\section*{Does two-axis countertwisting really squeeze to $\xi^2\sim 1/N$?}

\textbf{Question.} I start $N$ two-level atoms in the coherent spin state at the north pole and let them evolve under $H=(\hbar\chi/2i)(S_+^2-S_-^2)$. A Holstein--Primakoff expansion gives me $\xi^2=e^{-2N\chi t}$, while the number of flipped atoms grows as $\sinh^2(N\chi t)$. If I stop when that number is of order $N$, I get $t\approx\ln N/(2N\chi)$ and $\xi^2\sim1/N$. But the expansion assumes few flips, so I am using it just where its premise runs out. Can the $1/N$ be derived, with its prefactor? Why does the squeezed axis not turn? And what would the numbers be for a tweezer array of rubidium Rydberg atoms with dipolar exchange?

\bigskip

\textbf{Answer.} Your scaling holds. The fixed axis follows from a symmetry and from energy conservation. The prefactor follows from a second large-$N$ expansion, made around a great circle of the Bloch sphere instead of around its pole, which allows a finite fraction of the atoms to be flipped.

\subsection*{1. Premises and conventions}

Each atom is a spin $1/2$ with dimensionless operators $s_i^\alpha$. The collective spin $S_\alpha=\sum_i s_i^\alpha$ obeys $[S_x,S_y]=iS_z$ and its cyclic permutations, and $S_\pm=S_x\pm iS_y$. I take $N$ even, $\chi$ constant and positive, and the evolution unitary. Since $S_+^2-S_-^2=2i(S_xS_y+S_yS_x)$, the Hamiltonian is
\begin{equation}\label{eq:H}
H=\frac{\hbar\chi}{2i}\left(S_+^2-S_-^2\right)=\hbar\chi\,\{S_x,S_y\},
\end{equation}
where the braces denote the anticommutator.

At $t=0$ all spins point along $+z$. This state has total spin $S=N/2$, and $H$ commutes with $\mathbf S^2$, so the motion stays in the multiplet of $N+1$ permutation-symmetric states. Label them by the number of flipped atoms, $n=N/2-S_z$, with phases chosen so that
\begin{equation}\label{eq:ladder}
S_-|n\rangle=\sqrt{(n+1)(N-n)}\;|n+1\rangle .
\end{equation}

A small rotation by an angle $\alpha$ about $x$ shifts $\langle S_y\rangle$ by an amount of magnitude $|\alpha\langle S_z\rangle|$. By error propagation, a measurement of $S_y$ determines $\alpha$ with uncertainty $\Delta\alpha=\Delta S_y/|\langle S_z\rangle|$. I use the Wineland squeezing parameter
\begin{equation}\label{eq:xi}
\xi^2=N(\Delta\alpha)^2=\frac{N\,(\Delta S_y)^2}{\langle S_z\rangle^2}.
\end{equation}
The initial state has $(\Delta S_y)^2=N/4$ and $\langle S_z\rangle=N/2$, hence $\xi^2=1$. Heisenberg scaling means $\xi^2\propto1/N$, or equivalently $\Delta\alpha\propto1/N$. Time is measured by
\begin{equation}\label{eq:r}
r=N\chi t .
\end{equation}

\subsection*{2. What holds at every $N$}

\textbf{Equations of motion.} The commutators of $\{S_x,S_y\}$ with $S_x$, $S_y$ and $S_z$ are $-i\{S_x,S_z\}$, $i\{S_y,S_z\}$ and $2i(S_x^2-S_y^2)$. The Heisenberg equation $\dot A=(i/\hbar)[H,A]$ therefore gives
\begin{equation}\label{eq:eom}
\dot S_x=\chi\{S_x,S_z\},\qquad
\dot S_y=-\chi\{S_y,S_z\},\qquad
\dot S_z=-2\chi\left(S_x^2-S_y^2\right).
\end{equation}
Where $S_z$ is positive, $S_x$ is stretched and $S_y$ is compressed. Where $S_z$ is negative, the roles are exchanged.

\textbf{The axes do not turn.} The Hamiltonian changes $n$ by $\pm2$, so the state contains even $n$ alone. The operators $S_x$ and $S_y$ change $n$ by $\pm1$, and thus $\langle S_x\rangle=\langle S_y\rangle=0$ at all times. The mean spin stays on the $z$ axis. The variance of the transverse component at an angle $\beta$ from $x$ is
\begin{equation}\label{eq:ellipse}
\cos^2\!\beta\,\langle S_x^2\rangle+\sin^2\!\beta\,\langle S_y^2\rangle+\sin\beta\cos\beta\,\langle\{S_x,S_y\}\rangle .
\end{equation}
By \eqref{eq:H}, the expectation value in the last term is $\langle H\rangle/\hbar\chi$. It is conserved, and it vanishes initially because $H$ has no diagonal elements in the basis $|n\rangle$. Hence $x$ and $y$ remain the principal axes of the noise ellipse. The third of equations \eqref{eq:eom} shows that $y$ is the narrow axis whenever $\langle S_z\rangle$ is decreasing.

\textbf{A lower bound.} The uncertainty relation reads $\Delta S_x\,\Delta S_y\ge|\langle S_z\rangle|/2$. The eigenvalues of $S_x$ lie between $-N/2$ and $N/2$, so $(\Delta S_x)^2\le N^2/4$. Inserting both facts into \eqref{eq:xi} gives
\begin{equation}\label{eq:bound}
\xi^2\ge\frac{N}{4(\Delta S_x)^2}\ge\frac1N .
\end{equation}
What remains to be shown is that the dynamics comes within an $N$-independent factor of this bound.

\subsection*{3. Expansion about the pole}

Introduce a boson with $[a,a^\dagger]=1$ and $n=a^\dagger a$. The Holstein--Primakoff representation
\begin{equation}\label{eq:HP}
S_-=a^\dagger\sqrt{N-n},\qquad S_+=\sqrt{N-n}\;a,\qquad S_z=\frac N2-n
\end{equation}
reproduces \eqref{eq:ladder}, and the initial state is the boson vacuum. The premise of this section is $n\ll N$ for the states that carry weight. Replacing the square roots by $\sqrt N$ gives
\begin{equation}\label{eq:Hlin}
H=\frac{\hbar N\chi}{2i}\left(a^2-a^{\dagger2}\right),\qquad
S_x=\frac{\sqrt N}{2}(a+a^\dagger),\qquad
S_y=\frac{\sqrt N}{2i}(a-a^\dagger).
\end{equation}
Using $[a^{\dagger2},a]=-2a^\dagger$, one finds $da/dr=\tfrac12[a^2-a^{\dagger2},a]=a^\dagger$. This equation and its adjoint are solved by
\begin{equation}\label{eq:bog}
a(r)=a(0)\cosh r+a^\dagger(0)\sinh r .
\end{equation}
The sum $a+a^\dagger$ is multiplied by $e^{r}$ and the difference $a-a^\dagger$ by $e^{-r}$. The vacuum expectation values are then
\begin{equation}\label{eq:linmom}
(\Delta S_x)^2=\frac N4e^{2r},\qquad(\Delta S_y)^2=\frac N4e^{-2r},\qquad\langle n\rangle=\sinh^2 r .
\end{equation}
Under the same premise $\langle S_z\rangle=N/2$ to leading order, so
\begin{equation}\label{eq:xilin}
\xi^2=e^{-2N\chi t}.
\end{equation}

For large $r$ the depletion is $\sinh^2r\simeq e^{2r}/4$. It reaches a fixed fraction $\eta$ of the atoms at $t\simeq\ln(4\eta N)/(2N\chi)$, where \eqref{eq:xilin} reads $1/(4\eta N)$. This is your estimate. It leaves $\eta$ undetermined, and \eqref{eq:xilin} contradicts the bound \eqref{eq:bound} once $r>\tfrac12\ln N$. Locating the minimum requires a description that admits $n$ of order $N$.

\subsection*{4. Expansion about a great circle}

The quantity that stays small is $S_y$: it starts with a spread $\sqrt N/2$ and is then compressed. So I work in the eigenbasis $S_y|m\rangle_y=m|m\rangle_y$, where $m$ is an integer because $N$ is even. The premises of this section are $N\gg1$ and $|m|\ll N$ for the states that carry weight, with no condition on $n$. I keep the leading order in $N$ and check the premise on $m$ against the solution afterwards.

\textbf{The spin becomes a rotor.} Define $K_\pm=S_z\pm iS_x$. The commutation relations give $[S_y,K_\pm]=\pm K_\pm$, so these are the ladder operators for $m$. With positive matrix elements,
\begin{equation}\label{eq:K}
K_+|m\rangle_y=\sqrt{S(S+1)-m(m+1)}\;|m+1\rangle_y
=\frac N2\sqrt{\Big(1+\frac1N\Big)^2-\Big(\frac{2m+1}{N}\Big)^2}\;|m+1\rangle_y .
\end{equation}
For $|m|$ of order $\sqrt N$ or less, the last square root is $1+O(1/N)$. I replace it by $1$ and let $m$ run over all integers. For a state with amplitudes $c_m$, define the periodic wave function
\begin{equation}\label{eq:psi}
\psi(\theta)=\frac{1}{\sqrt{2\pi}}\sum_m c_m e^{im\theta},\qquad-\pi<\theta<\pi .
\end{equation}
Raising $m$ by one multiplies $\psi$ by $e^{i\theta}$, so $K_\pm=(N/2)e^{\pm i\theta}$ and
\begin{equation}\label{eq:rotor}
S_z=\frac N2\cos\theta,\qquad S_x=\frac N2\sin\theta,\qquad S_y=-i\,\partial_\theta .
\end{equation}
The angle $\theta$ runs along the great circle in the $xz$ plane, starting from the north pole.

\textbf{The initial state.} Each up spin is an equal superposition of the two eigenstates of $s^y$, so the weights $|c_m|^2$ are binomial. The state is also the top eigenvector of $S_z=(K_++K_-)/2$, a tridiagonal matrix with positive off-diagonal elements, so by the Perron--Frobenius theorem its amplitudes can be taken positive. The de Moivre--Laplace theorem then gives, for large $N$,
\begin{equation}\label{eq:init}
c_m=2^{-N/2}\binom{N}{N/2+m}^{1/2}\propto e^{-m^2/N},\qquad
\psi(\theta,0)\propto e^{-N\theta^2/4}.
\end{equation}
The second form follows by replacing the sum in \eqref{eq:psi} with a Gaussian integral.

\textbf{The Schr\"odinger equation.} Inserting \eqref{eq:rotor} into \eqref{eq:H} gives $H=-i\hbar\chi(N/2)(2\sin\theta\,\partial_\theta+\cos\theta)$. The equation $i\hbar\,\partial_t\psi=H\psi$ becomes
\begin{equation}\label{eq:pde}
\partial_r\psi=-\left(\sin\theta\,\partial_\theta+\tfrac12\cos\theta\right)\psi .
\end{equation}
It implies $\partial_r|\psi|^2=-\partial_\theta(\sin\theta\,|\psi|^2)$: probability flows from the north pole towards the south pole, down both sides of the circle, with velocity $d\theta/dr=\sin\theta$.

To solve it, pass to the stereographic coordinate $u$ and a wave function $\phi$ normalised on the real line:
\begin{equation}\label{eq:stereo}
u=\tan\frac\theta2,\qquad w=\frac{du}{d\theta}=\frac{1+u^2}{2},\qquad\psi=\sqrt w\,\phi(u,r).
\end{equation}
Then $|\psi|^2d\theta=|\phi|^2du$, $\sin\theta=u/w$ and $\cos\theta=(1-u^2)/(1+u^2)$. The derivative term becomes $\sin\theta\,\partial_\theta=u\,\partial_u$. Acting on the factor $\sqrt w$, it produces an extra term $u^2/(1+u^2)$, which adds to $\tfrac12\cos\theta$ to give $\tfrac12$. Equation \eqref{eq:pde} turns into a pure dilation:
\begin{equation}\label{eq:dil}
\partial_r\phi=-\left(u\,\partial_u+\tfrac12\right)\phi,\qquad
\phi(u,r)=e^{-r/2}\,\phi(ue^{-r},0).
\end{equation}
The initial packet \eqref{eq:init} has a width of order $N^{-1/2}$. Across it $\theta=2u$ and $w=1/2$, up to relative corrections of order $1/N$, so $\phi(u,0)\propto e^{-Nu^2}$. The solution is
\begin{equation}\label{eq:gauss}
\phi(u,r)=(\pi\kappa)^{-1/4}e^{-u^2/2\kappa},\qquad
\kappa=\frac{e^{2r}}{2N}=\frac{e^{2N\chi t}}{2N}.
\end{equation}
The wave function depends on $N$ and $t$ through the single variable $\kappa$, which starts at $1/(2N)$ and grows exponentially.

\textbf{The variance.} In the new variables $S_y$ acts as $-i\sqrt w\,\partial_u\sqrt w$, that is,
\begin{equation}\label{eq:Syphi}
S_y\phi=-\frac i2\left[(1+u^2)\,\partial_u+u\right]\phi=\frac{i}{2\kappa}\,u\,(1-\kappa+u^2)\,\phi .
\end{equation}
Since $\langle S_y\rangle=0$, the variance is the squared norm of this function. The moments of $|\phi|^2$ are $\langle u^2\rangle=\kappa/2$, $\langle u^4\rangle=3\kappa^2/4$ and $\langle u^6\rangle=15\kappa^3/8$, so
\begin{equation}\label{eq:var}
(\Delta S_y)^2=\frac{1}{4\kappa^2}\left[\frac\kappa2(1-\kappa)^2+\frac{3\kappa^2}{2}(1-\kappa)+\frac{15\kappa^3}{8}\right]
=\frac{1}{8\kappa}\left(1+\kappa+\frac74\kappa^2\right).
\end{equation}
The first term, $1/(8\kappa)=(N/4)e^{-2r}$, is the result \eqref{eq:linmom}. The second is constant, and the third grows with $\kappa$ and stops the decrease.

Now the premise can be checked. On the interval $1/(2N)\le\kappa\le2$, the three terms of \eqref{eq:var} are at most $N/4$, $1/8$ and $7/16$. The spread in $m$ therefore remains of order $\sqrt N$ or less, consistent with $|m|\ll N$. I use the solution on this interval.

\textbf{The mean spin.} Write $\langle S_z\rangle=(N/2)\,C(\kappa)$, with the contrast $C=\langle\cos\theta\rangle=2\langle(1+u^2)^{-1}\rangle-1$. The integral needed is
\begin{equation}\label{eq:G}
G(b)=\int_{-\infty}^{\infty}\frac{e^{-bu^2}}{1+u^2}\,du=\pi e^{b}\,\mathrm{erfc}\sqrt b .
\end{equation}
To verify it, note that both sides satisfy $G-G'=\sqrt{\pi/b}$ and equal $\pi$ at $b=0$. Setting $b=1/\kappa$ gives
\begin{equation}\label{eq:C}
C(\kappa)=2\sqrt{\frac\pi\kappa}\;e^{1/\kappa}\,\mathrm{erfc}\!\left(\frac{1}{\sqrt\kappa}\right)-1 .
\end{equation}
The dilation moves all probability to larger $|u|$, where $\cos\theta$ is smaller, so $C$ decreases monotonically. By the result of section 2, $y$ remains the narrow axis.

\subsection*{5. The optimum}

Inserting \eqref{eq:var} and \eqref{eq:C} into \eqref{eq:xi} gives, to leading order in $N$ at fixed $\kappa$,
\begin{equation}\label{eq:F}
\xi^2=\frac{F(\kappa)}{N},\qquad F(\kappa)=\frac{1+\kappa+\frac74\kappa^2}{2\kappa\,C(\kappa)^2}.
\end{equation}

For small $\kappa$ this joins on to the expansion about the pole. Expanding $\cos\theta=1-2u^2+\dots$ gives $C=1-\kappa+O(\kappa^2)$. The depletion $(N/2)(1-C)$ is then $N\kappa/2=e^{2r}/4$, the large-$r$ form of $\sinh^2r$, and
\begin{equation}\label{eq:match}
\xi^2=e^{-2N\chi t}\left[1+3\kappa+O(\kappa^2)\right].
\end{equation}
Thus $\kappa/2$ is the flipped fraction predicted by the linear theory, and the relative correction to the exponential law is of the order of that fraction. This is the step missing from your argument: the squeezed variance is not spoiled before the depletion becomes of order $N$.

The function $F$ contains no $N$, so neither does the position or the height of its minimum. Numerical minimisation of \eqref{eq:F} for $\kappa\le2$ gives
\begin{equation}\label{eq:star}
\kappa_*=0.361,\qquad F(\kappa_*)=3.91,\qquad C(\kappa_*)=0.750.
\end{equation}
Solving the definition of $\kappa$ in \eqref{eq:gauss} for the time yields the result:
\begin{equation}\label{eq:result}
t_*=\frac{\ln(2\kappa_*N)}{2N\chi}=\frac{\ln N-0.33}{2N\chi},\qquad
\xi^2_{\min}=\frac{3.91}{N},\qquad
\Delta\alpha=\frac{1.98}{N}.
\end{equation}
This is Heisenberg scaling, reached at a time whose leading term is $\ln N/(2N\chi)$. It rests on unitary evolution under \eqref{eq:H} from the polar state and on the leading order of the rotor expansion.

At $t_*$ the flipped fraction is $(1-C)/2=0.125$, and the variance $(\Delta S_y)^2=0.551$ is independent of $N$. The exponential law \eqref{eq:xilin} would give $N\xi^2=1/(2\kappa_*)=1.39$ at that time. The bracket in \eqref{eq:var} multiplies this by $1.59$, and the loss of contrast multiplies it by a further $1/C^2=1.78$.

\subsection*{6. A model of a dipolar Rydberg array}

Model the array as $N=\ell^2$ rubidium atoms fixed on a square lattice of spacing $d$. Two Rydberg levels of each atom form the spin, and decay and motion are left out. The atoms interact by resonant dipolar exchange, taken isotropic in the plane:
\begin{equation}\label{eq:dd}
H_{\rm dd}=\hbar\sum_{i<j}J_{ij}\left(s_i^+s_j^-+s_i^-s_j^+\right)
=2\hbar\sum_{i<j}J_{ij}\left(\mathbf s_i\cdot\mathbf s_j-s_i^zs_j^z\right),\qquad
J_{ij}=J\frac{d^3}{R_{ij}^3}.
\end{equation}
Here $R_{ij}$ is the distance between the atoms and $J>0$. Two further premises lead from \eqref{eq:dd} to \eqref{eq:H}.

\textbf{First premise: fast global pulses.} Instantaneous $\pi/2$ rotations of all spins change the singled-out axis in \eqref{eq:dd}, as seen in the frame that follows the pulses. Let that axis be $\hat{\mathbf x}'=(\hat{\mathbf x}+\hat{\mathbf y})/\sqrt2$, $\hat{\mathbf y}'=(\hat{\mathbf y}-\hat{\mathbf x})/\sqrt2$ and $\hat{\mathbf z}$ for fractions $\tfrac13-\epsilon$, $\tfrac13+\epsilon$ and $\tfrac13$ of each cycle. To lowest order in the cycle time, the evolution is generated by the time-averaged Hamiltonian. Since $s_i^{x'}s_j^{x'}-s_i^{y'}s_j^{y'}=s_i^xs_j^y+s_i^ys_j^x$, that average is
\begin{equation}\label{eq:avg}
\bar H=2\hbar\sum_{i<j}J_{ij}\left[\tfrac23\,\mathbf s_i\cdot\mathbf s_j+\epsilon\left(s_i^xs_j^y+s_i^ys_j^x\right)\right].
\end{equation}

\textbf{Second premise: first order in $\epsilon$.} The product $\mathbf s_i\cdot\mathbf s_j$ takes its largest value, $1/4$, on states symmetric in the pair. All $J_{ij}$ are positive, so the symmetric multiplet is the highest eigenspace of the isotropic term, separated from the other states by a gap at finite $N$. First-order degenerate perturbation theory then replaces $\bar H$ by its projection on this multiplet.

Within the multiplet all $N(N-1)/2$ pairs have the same matrix elements. Also $\{S_x,S_y\}=2\sum_{i<j}(s_i^xs_j^y+s_i^ys_j^x)$, because $s_i^x$ and $s_i^y$ anticommute. Each pair operator multiplying $\epsilon$ therefore projects to $\{S_x,S_y\}/[N(N-1)]$. Up to a constant the projected Hamiltonian is \eqref{eq:H}, with
\begin{equation}\label{eq:chi}
\chi=\frac{2\epsilon J\Lambda}{N(N-1)},\qquad
\Lambda=\sum_{i<j}\frac{d^3}{R_{ij}^3}=2\sum_{p=1}^{\ell-1}\sum_{q=0}^{\ell-1}\frac{(\ell-p)(\ell-q)}{(p^2+q^2)^{3/2}}.
\end{equation}
The last form counts the $(\ell-p)(\ell-q)$ pairs with displacement $(p,q)\,d$, and the factor $2$ adds the pairs with that displacement turned through a right angle.

\textbf{A finite-$N$ comparison.} The evolution under \eqref{eq:H} can also be integrated without either expansion. Write the state as $\sum_k b_k|n=2k\rangle$, with $k=0,\dots,N/2$ and $b_k(0)=\delta_{k0}$. Applying \eqref{eq:ladder} twice gives
\begin{equation}\label{eq:bk}
\dot b_k=\frac\chi2\left(g_kb_{k-1}-g_{k+1}b_{k+1}\right),\qquad
g_k=\sqrt{2k(2k-1)(N-2k+2)(N-2k+1)} .
\end{equation}
The amplitudes stay real. With $S_y^2=\tfrac12(\mathbf S^2-S_z^2)-\tfrac14(S_+^2+S_-^2)$, the moments entering \eqref{eq:xi} are
\begin{equation}\label{eq:bkmom}
\langle S_z^\nu\rangle=\sum_k\Big(\frac N2-2k\Big)^{\nu}b_k^2,\qquad
(\Delta S_y)^2=\frac{S(S+1)-\langle S_z^2\rangle}{2}-\frac12\sum_kg_kb_kb_{k-1}.
\end{equation}

\textbf{Numbers.} Take $\ell=10$, so that $N=100$, with an assumed nearest-neighbour coupling $J/2\pi=1$~MHz and an assumed anisotropy $\epsilon=0.05$. The results are those of the projected model with these assumed parameters. Equation \eqref{eq:chi} gives $\Lambda=326$ and $\chi/2\pi=3.29$~kHz, and \eqref{eq:result} gives $t_*=1.04~\mu$s. The table lists $N\xi^2$ from the three calculations.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t/t_*$ & $t$ ($\mu$s) & pole, \eqref{eq:xilin} & rotor, \eqref{eq:F} & finite $N$, \eqref{eq:bk} \\
\hline
$1/4$ & 0.259 & 34.3 & 35.8 & 35.0 \\
$1/2$ & 0.518 & 11.8 & 13.4 & 12.9 \\
$3/4$ & 0.776 & 4.04 & 5.81 & 5.58 \\
$1$ & 1.04 & 1.39 & 3.91 & 3.76 \\
$5/4$ & 1.29 & 0.476 & 7.52 & 7.46 \\
\hline
\end{tabular}
\end{center}

The exponential law keeps falling and in the last row violates the bound $N\xi^2\ge1$. The rotor formula and the finite-$N$ integration both have their smallest entry at $t_*$, where they differ by 4.0 per cent. At that time the finite-$N$ model has a contrast of 0.753 and $\xi^2=0.0376$, which is a squeezing $-10\log_{10}\xi^2$ of 14.3~dB along the fixed $y$ axis.

The pole expansion \eqref{eq:xilin} and the rotor expansion \eqref{eq:F} are compared with the finite-$N$ values of the table in the plot of $N\xi^2$ against time, for $N=100$ and $\chi/2\pi=3.29$~kHz. All three agree at early times, but the exponential law, a straight line on the logarithmic scale, runs on through the bound $N\xi^2=1$. The rotor curve turns upward at $t_*=1.04~\mu$s, where $N\xi^2=3.91$, and the finite-$N$ points follow it on both sides of the minimum.

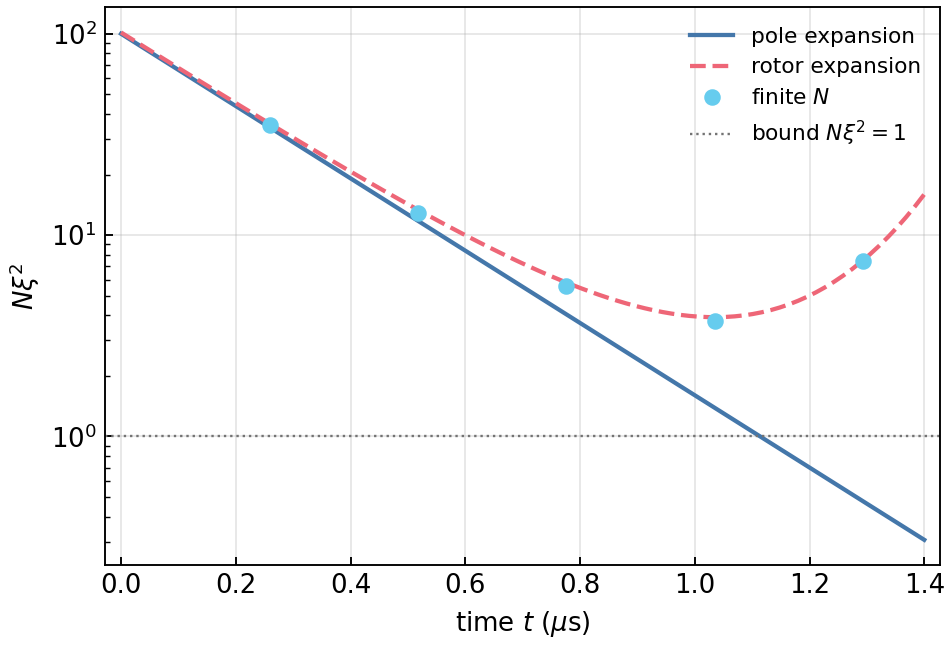

